## Arsine and hydrogen limits of AlAs(001) surface phases

### Problem

An AlAs(001) surface is in equilibrium with bulk AlAs and with a gas of arsine and hydrogen. Three ordered model phases compete on it. Phase A is free of hydrogen. Phases B and C carry adsorbed hydrogen. Their compositions, counted per surface cell of one fixed area, differ from that of A by $\Delta N_i = N_i(\text{phase}) - N_i(\mathrm{A})$:

| Phase | $\Delta N_{\mathrm{Al}}$ | $\Delta N_{\mathrm{As}}$ | $\Delta N_{\mathrm{H}}$ | $\Delta H^\circ$ (eV per cell) | $\Delta S^\circ$ (meV/K per cell) |
|---|---|---|---|---|---|
| B | −1 | +1 | +4 | −3.6 | −3.0 |
| C | 0 | 0 | +2 | −1.2 | −1.5 |

The compositions, enthalpies and entropies are assumed parameters of the model. The last two columns belong to the exchange reactions

$$\mathrm{A} + 2\,\mathrm{AsH_3} \rightarrow \mathrm{B} + \mathrm{AlAs(bulk)} + \mathrm{H_2}, \qquad \mathrm{A} + \mathrm{H_2} \rightarrow \mathrm{C},$$

with each gas at the standard pressure $p^\circ$ = 100000 Pa. Both columns are taken as independent of temperature, so that $\Delta G^\circ = \Delta H^\circ - T\Delta S^\circ$.

The temperature is $T$ = 900 K and the hydrogen partial pressure is 10000 Pa. All pressures are those at the surface.

1. Derive the condition for coexistence of two surface phases, and find the arsine pressure at which A and B coexist.
2. The arsine pressure is set to 200 Pa. Which phase is stable, and at what temperature does it give way to A when both partial pressures are held fixed?
3. At 900 K and the same arsine pressure, to what value must the hydrogen pressure rise for A to replace B?
4. At what pressures do all three phases coexist at 900 K?

### Derivation of the boundary

At given temperature and chemical potentials, the stable phase has the lowest surface grand potential per cell. Relative to A, this is

$$\Delta\Omega = \Delta G_s - \Delta N_{\mathrm{Al}}\,\mu_{\mathrm{Al}} - \Delta N_{\mathrm{As}}\,\mu_{\mathrm{As}} - \Delta N_{\mathrm{H}}\,\mu_{\mathrm{H}},$$

where $\Delta G_s$ is the difference in Gibbs energy of the two surface cells. Three equilibria fix the atomic chemical potentials:

$$\mu_{\mathrm{Al}} + \mu_{\mathrm{As}} = g_{\mathrm{AlAs}}, \qquad \mu_{\mathrm{As}} + 3\mu_{\mathrm{H}} = \mu_{\mathrm{AsH_3}}, \qquad 2\mu_{\mathrm{H}} = \mu_{\mathrm{H_2}}.$$

Here $g_{\mathrm{AlAs}}$ is the bulk Gibbs energy per formula unit. The first equilibrium removes $\mu_{\mathrm{Al}}$ and leaves the arsenic excess $n = \Delta N_{\mathrm{As}} - \Delta N_{\mathrm{Al}}$ as the factor of $\mu_{\mathrm{As}}$. The other two then give

$$\Delta\Omega = \Delta G_s - \Delta N_{\mathrm{Al}}\,g_{\mathrm{AlAs}} - n\,\mu_{\mathrm{AsH_3}} - \frac{\Delta N_{\mathrm{H}} - 3n}{2}\,\mu_{\mathrm{H_2}}.$$

The gases are taken as ideal, $\mu_i = \mu_i^\circ + kT\ln x_i$ with $x_i = p_i/p^\circ$, and the effect of gas pressure on the Gibbs energies of the solids is neglected. Collecting the terms that do not depend on pressure,

$$\Delta G^\circ = \Delta G_s - \Delta N_{\mathrm{Al}}\,g_{\mathrm{AlAs}} - n\,\mu^\circ_{\mathrm{AsH_3}} - \frac{\Delta N_{\mathrm{H}} - 3n}{2}\,\mu^\circ_{\mathrm{H_2}},$$

one obtains

$$\Delta\Omega = \Delta G^\circ - kT\ln\!\left[x_{\mathrm{AsH_3}}^{\,n}\;x_{\mathrm{H_2}}^{(\Delta N_{\mathrm{H}}-3n)/2}\right].$$

Coexistence means $\Delta\Omega = 0$, hence

$$\boxed{\,x_{\mathrm{AsH_3}}^{\,n}\;x_{\mathrm{H_2}}^{(\Delta N_{\mathrm{H}}-3n)/2} = \exp\!\left(\frac{\Delta G^\circ}{kT}\right)}$$

If the left side is larger than the right, $\Delta\Omega < 0$ and the phase is favoured over A. The quantity $\Delta G^\circ$ is the standard Gibbs energy of the exchange reaction, so the tabulated values enter directly.

### Solution

**1. Coexistence of A and B.** For phase B, $n = 1-(-1) = 2$ and $(\Delta N_{\mathrm{H}}-3n)/2 = (4-6)/2 = -1$. The boundary is

$$\frac{x_{\mathrm{AsH_3}}^2}{x_{\mathrm{H_2}}} = K_{\mathrm{B}}, \qquad K_{\mathrm{B}} = \exp\!\left(\frac{\Delta G^\circ_{\mathrm{B}}}{kT}\right), \qquad p_{\mathrm{AsH_3}} = p^\circ\sqrt{K_{\mathrm{B}}\,x_{\mathrm{H_2}}}.$$

The inputs at 900 K are:

- $kT$ = 77.6 meV
- $\Delta G^\circ_{\mathrm{B}}$ = (−3.6 eV) − (900 K)(−3.0 meV/K) = −0.900 eV
- $K_{\mathrm{B}}$ = 9.12 × 10⁻⁶
- $x_{\mathrm{H_2}}$ = (10000 Pa)/(100000 Pa) = 0.100

The coexistence pressure of arsine is therefore **95.5 Pa**.

Phase C must not lie lower at this point. It has $n = 0$ and a hydrogen exponent of 1, so

$$\Delta\Omega_{\mathrm{C}} = \Delta G^\circ_{\mathrm{C}} - kT\ln x_{\mathrm{H_2}}.$$

With $\Delta G^\circ_{\mathrm{C}}$ = 0.150 eV this gives $\Delta\Omega_{\mathrm{C}}$ = 0.329 eV per cell. The value is positive, so C is less stable than A and B there.

**2. Stable phase and transition temperature.** At 200 Pa of arsine, $x_{\mathrm{AsH_3}}$ = 0.00200 and the pressure quotient is $Q = x_{\mathrm{AsH_3}}^2/x_{\mathrm{H_2}}$ = 4.00 × 10⁻⁵. Then

$$\Delta\Omega_{\mathrm{B}} = \Delta G^\circ_{\mathrm{B}} - kT\ln Q$$

equals −0.115 eV per cell. It is negative, while $\Delta\Omega_{\mathrm{C}}$ keeps its positive value because it does not contain the arsine pressure. **Phase B is stable.**

At fixed partial pressures $Q$ is constant, and $\Delta\Omega_{\mathrm{B}} = \Delta H^\circ_{\mathrm{B}} - T(\Delta S^\circ_{\mathrm{B}} + k\ln Q)$ vanishes at

$$T^* = \frac{\Delta H^\circ_{\mathrm{B}}}{\Delta S^\circ_{\mathrm{B}} + k\ln Q}.$$

The denominator is −3.87 meV/K, which gives $T^*$ = **929.6 K**. Since the denominator is negative, $\Delta\Omega_{\mathrm{B}}$ rises with temperature: B is favoured below $T^*$ and A above it. At $T^*$, $\Delta\Omega_{\mathrm{C}}$ = 0.379 eV per cell, again positive, so the transition leads from B to A.

**3. Replacement of B by raising the hydrogen pressure.** Solving the A–B boundary for hydrogen at fixed arsine pressure gives

$$p_{\mathrm{H_2}} = p^\circ\,\frac{x_{\mathrm{AsH_3}}^2}{K_{\mathrm{B}}},$$

or **4.38 × 10⁴ Pa**. Above this pressure A is favoured over B, although B carries four more hydrogen atoms per cell. The exchange reaction shows why: the two arsine molecules bring six hydrogen atoms, B retains four, and the other two leave as $\mathrm{H_2}$. Added hydrogen drives the reaction back. In general, hydrogen disfavours a phase relative to A whenever $\Delta N_{\mathrm{H}} < 3n$.

**4. Coexistence of all three phases.** The A–C boundary is $x_{\mathrm{H_2}} = \exp(\Delta G^\circ_{\mathrm{C}}/kT)$. Inserting it in the A–B boundary gives

$$p_{\mathrm{H_2}} = p^\circ\exp\!\left(\frac{\Delta G^\circ_{\mathrm{C}}}{kT}\right), \qquad p_{\mathrm{AsH_3}} = p^\circ\exp\!\left(\frac{\Delta G^\circ_{\mathrm{B}}+\Delta G^\circ_{\mathrm{C}}}{2kT}\right).$$

The triple point lies at **6.92 × 10⁵ Pa of hydrogen and 794 Pa of arsine**. At lower hydrogen pressures $\Delta\Omega_{\mathrm{C}} > 0$, and the A–B line separates the stable phases. At higher hydrogen pressures C lies below A, and the boundary of B is the one with C. For the step from C to B, $n = 2$ and $\Delta N_{\mathrm{H}} = 2$, so this boundary is

$$\left(\frac{x_{\mathrm{AsH_3}}}{x_{\mathrm{H_2}}}\right)^{2} = \exp\!\left(\frac{\Delta G^\circ_{\mathrm{B}}-\Delta G^\circ_{\mathrm{C}}}{kT}\right).$$

The hydrogen pressure found in part 3 is below the triple-point value, so A is indeed the phase that replaces B there.

Which phase is stable at a given pair of gas pressures? The plot shows the phase boundaries at $T$ = 900 K: B is stable below its upper limit, C above its lower limit, and A in the region between them, which closes at the triple point. Raising the hydrogen pressure from the marked conditions of part 2 leads from B into A and then into C, whereas at arsine pressures above the triple point B gives way directly to C.

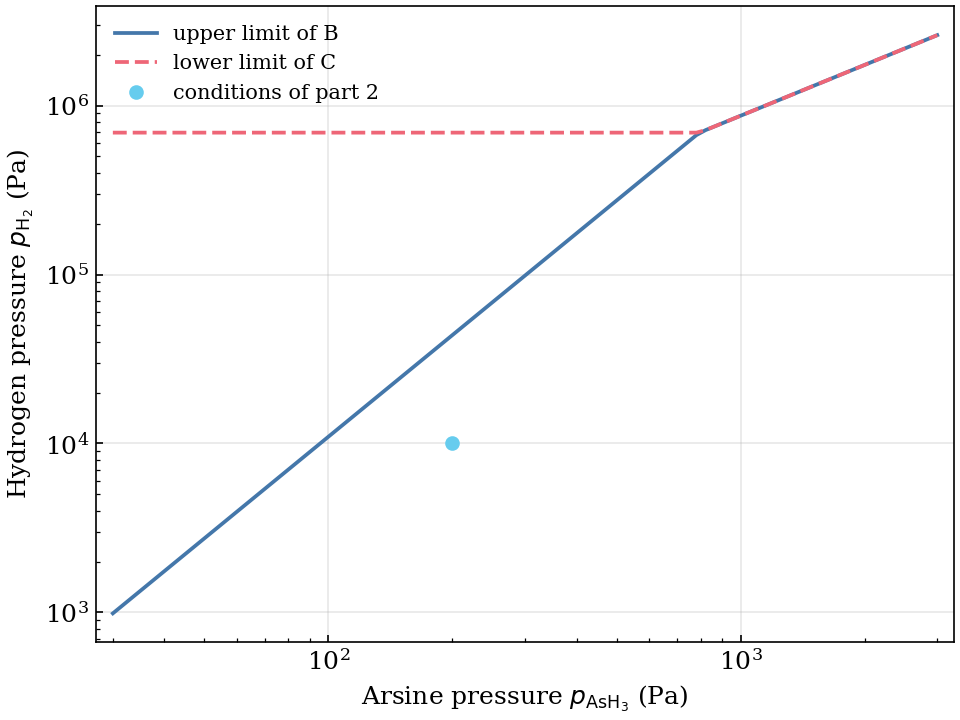

